**Problem.** CO approaches a triplet cobalt fragment, CpCo(CO), and can leave the triplet for good by escaping inward on the singlet curve. Model the two spin states as straight lines with slopes of $+3$ and $-7$ eV/nm along the inward coordinate, a constant coupling $V$ and a reduced mass of 23.65 u. The slopes and couplings are rough illustrative values. Two closed formulas compete with a numerical solution of the coupled wave equations, labelled "exact". Choose a method for each of these jobs:

1. $V=5$ meV, energies from below the crossing up to it
2. $V=15$ meV, the oscillations above 40 meV
3. $V=15$ meV, within about 15 meV of the crossing

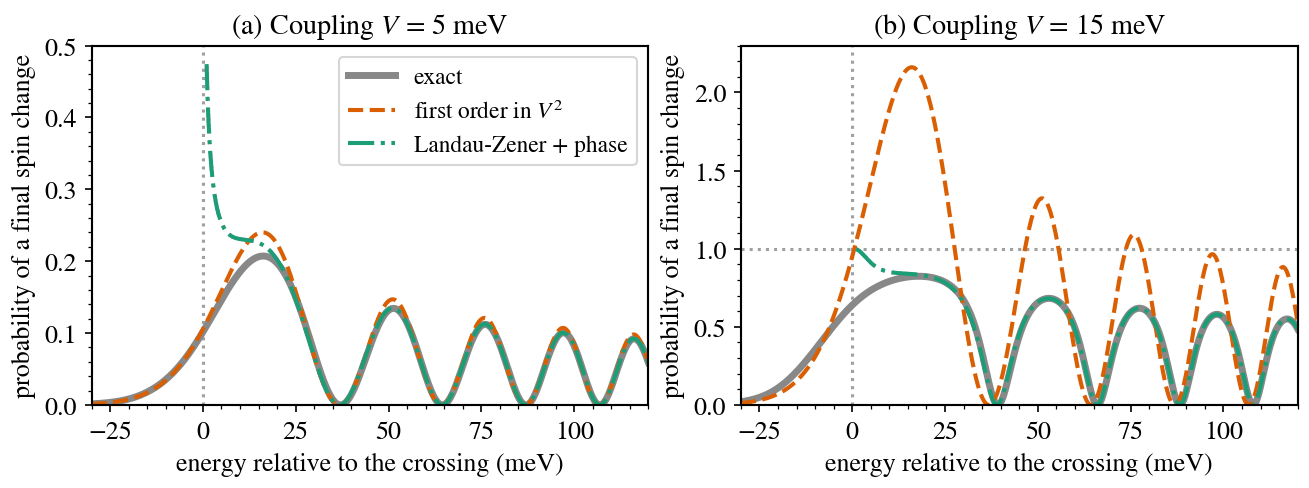

**Job 1: first order.** In (a), follow the dashed curve up to the vertical dotted line. It stays close to grey, because the Airy function behind it describes tunnelling and the turning region without a break. The Landau-Zener formula needs separate passes through the crossing. It has no value below the crossing, and just above it the teal curve is several times too high.

**Job 2: Landau-Zener with phase.** The dashed peaks in (b) are wrong, but they still contain the coupling strength. Let $p$ be the chance of a spin change in one pass,

$$p=1-e^{-x},\qquad x=\frac{2\pi V^2}{\hbar v|F_1-F_2|},$$

with $v$ the speed at the crossing and $F_1,F_2$ the slopes. A system that changes on its way out is reflected by the singlet curve and crosses again. The amplitudes for leaving as a triplet after $n$ such loops have size $(1-p)p^n$. When they alternate in sign, they sum to $(1-p)/(1+p)$, so the spin-change probability peaks at

$$W_{\max}=1-\left(\frac{1-p}{1+p}\right)^2=\frac{4p}{(1+p)^2}.$$

To first order this is $4x$. The second dashed maximum reads about 1.3, so

$$x\approx0.325,\qquad p\approx0.28,\qquad W_{\max}\approx0.68.$$

Check this height against the second grey maximum.

Rescaling the dashed peaks would still not rescue first order. Compare the first dashed zero in (b) with the first grey one. First order keeps its zeros at the same energies for every $V$, whereas the coupling also shifts the loop phase. The teal curve includes that shift.

**Job 3: the numerical solution.** At the crossing in (b), first order gives about 0.94 against an exact 0.64. At $-15$ meV the error has the other sign, about 0.15 against 0.21. The dashed and grey curves must therefore intersect in between, and their agreement there is no sign of accuracy. The coupling lowers the barrier top by

$$\frac{2V\sqrt{|F_1F_2|}}{|F_1-F_2|}=\frac{2(15)\sqrt{21}}{10}\approx13.7\ \text{meV},$$

which covers most of the range below the crossing in this job. For $V=5$ meV the same expression gives only 4.6 meV, which helps first order to survive in job 1.